CHARGE IMBALANCE IN A VERTICAL GaN SUPERJUNCTION: LIMITS AND SCALING

1. The model

A vertical drift region of length L consists of alternating n and p pillars of equal width w, repeated periodically. The n pillars hold ionised donors of density N_D. The p pillars hold ionised acceptors of density N_A. Define the doping difference ΔN = N_D − N_A.

The premises are these:

• Both pillar types are GaN with the c axis vertical. ε = ε_r ε₀ is the static permittivity along c. The polarisation is uniform, so it adds no volume charge.
• The anode plane at y = 0 and the cathode plane at y = L are equipotentials. The cathode is positive.
• The pillars are depleted throughout. Section 5 relaxes this premise.
• E(y) is the vertical field averaged over one period 2w, counted positive when it points towards the anode.
• The blocking voltage V is the electrostatic potential difference between the end planes at which the largest value of E(y) reaches a fixed limit E_p. The limit applies to the averaged vertical field, not to the local field at a pillar boundary.

Pause and predict: the surplus charge density is qΔN in a comparison of one pillar with the other. What charge density drives the averaged field?

One period contains the charge q(N_D − N_A)w per unit area of pillar wall, spread over a width 2w. The average density is therefore qΔN/2. The lateral displacement has the same value at both ends of a period, so its contribution to Gauss's law cancels in the average. Since E points towards the anode, against increasing y,

dE/dy = −qΔN/(2ε).

The width w has dropped out. If donors are in surplus, the field peaks at the anode. If acceptors are in surplus, it peaks at the cathode. With s the distance from the peak end, both cases read

E(s) = E_p − q|ΔN|s/(2ε).

2. The voltage loss

Every vertical line between the equipotential end planes has the same potential difference V. Averaging over these lines gives V as the integral of E(s) from 0 to L:

V = E_p L − q|ΔN|L²/(4ε).

Balanced pillars would block V₀ = E_p L. The loss at fixed peak field is

V₀ − V = q|ΔN|L²/(4ε).

The factor 1/4 has two sources: one half from averaging over two equal widths, and one half from integrating a linear tilt.

3. Dimensional analysis

Pause and predict: the averaged problem contains q, |ΔN|, ε, L and E_p. How many dimensionless parameters control V/(E_p L)?

Charge, doping difference and permittivity enter the field equation together, as B = q|ΔN|/ε, with the unit V/m². The four quantities V, E_p, L and B are built from two units, volt and metre. They form two independent dimensionless groups, so one parameter controls the normalised voltage. Choose

κ = q|ΔN|L/(2εE_p).

This is the field drop along the fully depleted length divided by the peak field. The result of section 2 becomes

V/(E_p L) = 1 − κ/2, for κ ≤ 1.

The bound on κ comes from the far end, where the field is E_p(1 − κ). It reaches zero at κ = 1.

4. Numbers for hydrogen-passivated Mg

Let the p pillars contain as many Mg atoms as the n pillars contain donors, with common density N. A fraction h of the Mg is passivated by hydrogen and counted as neutral. Every other Mg atom carries the charge −q under depletion. Then N_A = (1 − h)N and ΔN = hN, a donor surplus that puts the peak field at the anode.

The inputs are:

• deficit h = 10 percent
• drift length L = 10 µm
• assumed doping N = 10¹⁷ cm⁻³
• assumed peak averaged field E_p = 2 × 10⁶ V/cm
• relative permittivity along c, ε_r = 10.4 (compiled value at 300 K, Ioffe Institute)

Pause and predict: does the averaged field stay positive down to the cathode?

The doping difference is 1.00 × 10¹⁶ cm⁻³, which gives κ = 0.435. This is below 1, so the field stays positive. At the cathode it is 1.13 × 10⁶ V/cm.

Balanced voltage: 2000 V
Loss: 435 V
Remaining blocking voltage: 1570 V
Relative loss: 21.7 percent

These voltages belong to the model, because N and E_p are assumed. The relative loss is κ/2 and differs from h. It contains the doping and the length as well as the passivated fraction.

5. Beyond full depletion

Pause and predict: what would the formula of section 2 imply if κ exceeded 1?

The averaged field would change sign before the far end. With surplus donors, the reversed field would push electrons from the cathode into the drift region. With surplus acceptors, it would push holes in from the anode. Full depletion is then no longer a consistent premise.

Replace it by an abrupt-edge premise: these carriers neutralise the averaged charge wherever the field would have reversed, and the averaged field there is zero. The field now falls linearly from E_p to zero over the distance

L* = 2εE_p/(q|ΔN|) = L/κ.

The area of this triangle is E_p L*/2, so

V = V* = εE_p²/(q|ΔN|), or V/(E_p L) = 1/(2κ), for κ ≥ 1.

At κ = 1 both branches give 1/2, and both have the slope −1/2. Voltage and slope are continuous there. Subtracting the depleted formula from the new one gives

1/(2κ) − (1 − κ/2) = (κ − 1)²/(2κ).

Continuing the depleted formula past κ = 1 therefore underestimates V, by an amount that starts quadratically in κ − 1.

6. Each parameter, small and large

Doping difference. For small |ΔN|, V starts at E_p L and the leading correction is −q|ΔN|L²/(4ε). The series ends with this linear term as long as κ ≤ 1. For large |ΔN|, V = εE_p²/(q|ΔN|), which the abrupt-edge model gives without a further correction for κ ≥ 1.

Length. For small L, V grows as E_p L, with the correction −q|ΔN|L²/(4ε). To see the approach to the long limit, write the depleted formula in terms of L* and V*:

V = V*[1 − (1 − L/L*)²], for L ≤ L*.

The shortfall from V* is quadratic in the missing length. For L ≥ L*, added length adds no voltage.

Peak field. For large E_p, V = E_p L minus a loss that does not depend on E_p. For small E_p, below q|ΔN|L/(2ε), V is proportional to E_p².

Permittivity. For large ε, the loss falls as 1/ε. For small ε, V is proportional to ε.

Pause and predict: in the depleted regime, is a one percent change in E_p worth more or less than one percent in V?

Logarithmic derivatives of V answer this for κ ≤ 1:

• with respect to L: (1 − κ)/(1 − κ/2), running from 1 to 0
• with respect to E_p: 1/(1 − κ/2), running from 1 to 2
• with respect to |ΔN|: −(κ/2)/(1 − κ/2), running from 0 to −1

Each runs from its small-κ exponent to its large-κ exponent as κ goes from 0 to 1. For the device of section 4 they are 0.722, 1.28 and −0.278. A small relative change in E_p is thus worth more than the same relative change in V.

7. Where the crossovers lie

Two markers are useful. The first is the meeting point of the two limiting laws, E_p L and εE_p²/(q|ΔN|). They are equal at κ = 1/2, where the depleted formula gives 3/4 of their common value. The second is κ = 1, where full depletion ends.

At the stated deficit, the laws meet at L = 11.5 µm and full depletion ends at L* = 23.0 µm. The voltage ceiling is V* = 2300 V.

At the stated length, the same two markers lie at deficits of 11.5 percent and 23.0 percent. The second value is h* = 2εE_p/(qNL), so κ = h/h*. The device sits below both markers.

Pause and predict: double L from 10 µm to 20 µm. By what factor does the loss grow, and does the same factor hold at the next doubling?

Length 5 µm: κ = 0.217, V = 891 V, loss = 109 V
Length 10 µm: κ = 0.435, V = 1570 V, loss = 435 V
Length 20 µm: κ = 0.870, V = 2260 V, loss = 1740 V
Length 40 µm: κ = 1.74, V = 2300 V, loss = 5700 V

The first three lengths have κ < 1, so each doubling multiplies the loss by 4. The last has κ > 1 and its voltage is the ceiling V*. There the depleted formula would give 1040 V, too low by 1260 V.

The blocking voltage V is plotted against the drift length L for a deficit of 10 percent, with N = 10¹⁷ cm⁻³, E_p = 2 × 10⁶ V/cm and ε_r = 10.4 held fixed. It rises ever more slowly up to L* and stays at the ceiling V* beyond it. The depleted formula, continued past L*, turns downwards instead.

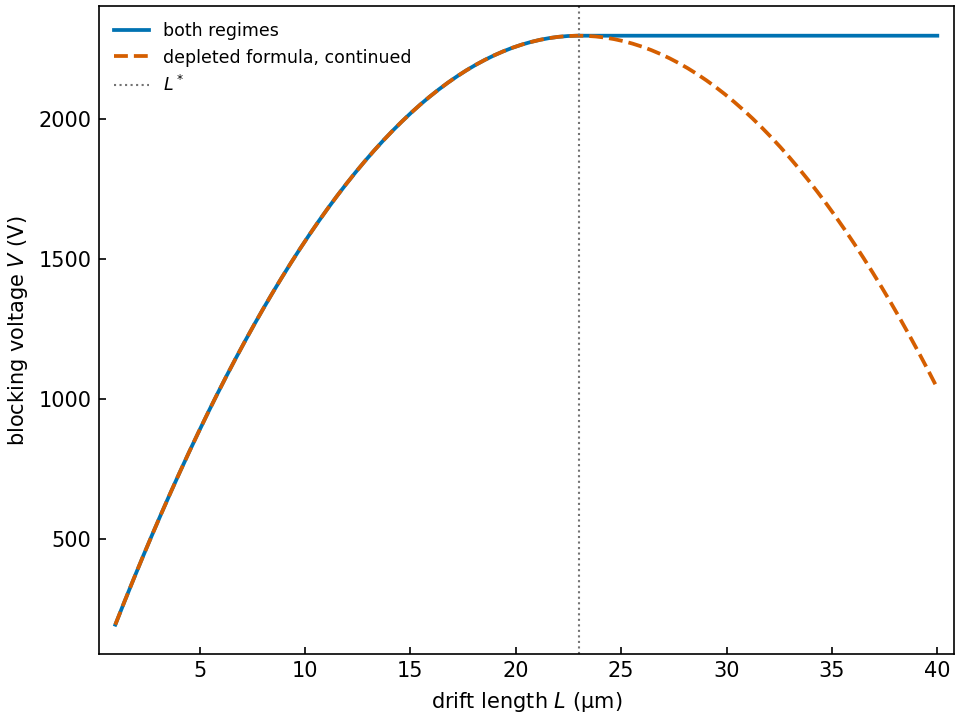

8. Using the scaling in design

A. How much passivation is allowed if the relative loss must not exceed a fraction η ≤ 1/2?

The relative loss is κ/2 = h/(2h*), so

h ≤ 2ηh* = 4ηεE_p/(qNL).

For η = 5 percent at the stated length, the limit is h = 2.30 percent. Doubling N or doubling L halves it.

B. What length blocks a required voltage V at a given imbalance?

For V ≤ V*, the smaller root of the quadratic is

L = L*[1 − √(1 − V/V*)].

For small V/V*, the bracket is (1/2)(V/V*) + (1/8)(V/V*)² plus higher terms, which gives

L ≈ V/E_p + q|ΔN|V²/(4εE_p³).

For 1200 V, balanced pillars need 6 µm. With the stated deficit, the root gives 7.09 µm and the two-term expansion gives 6.78 µm.

C. Suppose the Mg density is raised to N/(1 − h), which restores balance at the stated passivation. Pause and predict: what happens if all the hydrogen later leaves?

For a new passivated fraction g, the doping difference is

ΔN = N − (1 − g)N/(1 − h) = N(g − h)/(1 − h).

At g = 0 this is −Nh/(1 − h). Acceptors are now in surplus, and the field peak sits at the cathode. The loss is larger than the original one by the factor 1/(1 − h). At the stated length it is 483 V, with κ = 0.483, still within the depleted regime. The added Mg removes the loss at g = h, and a departure of g from h in either direction brings it back.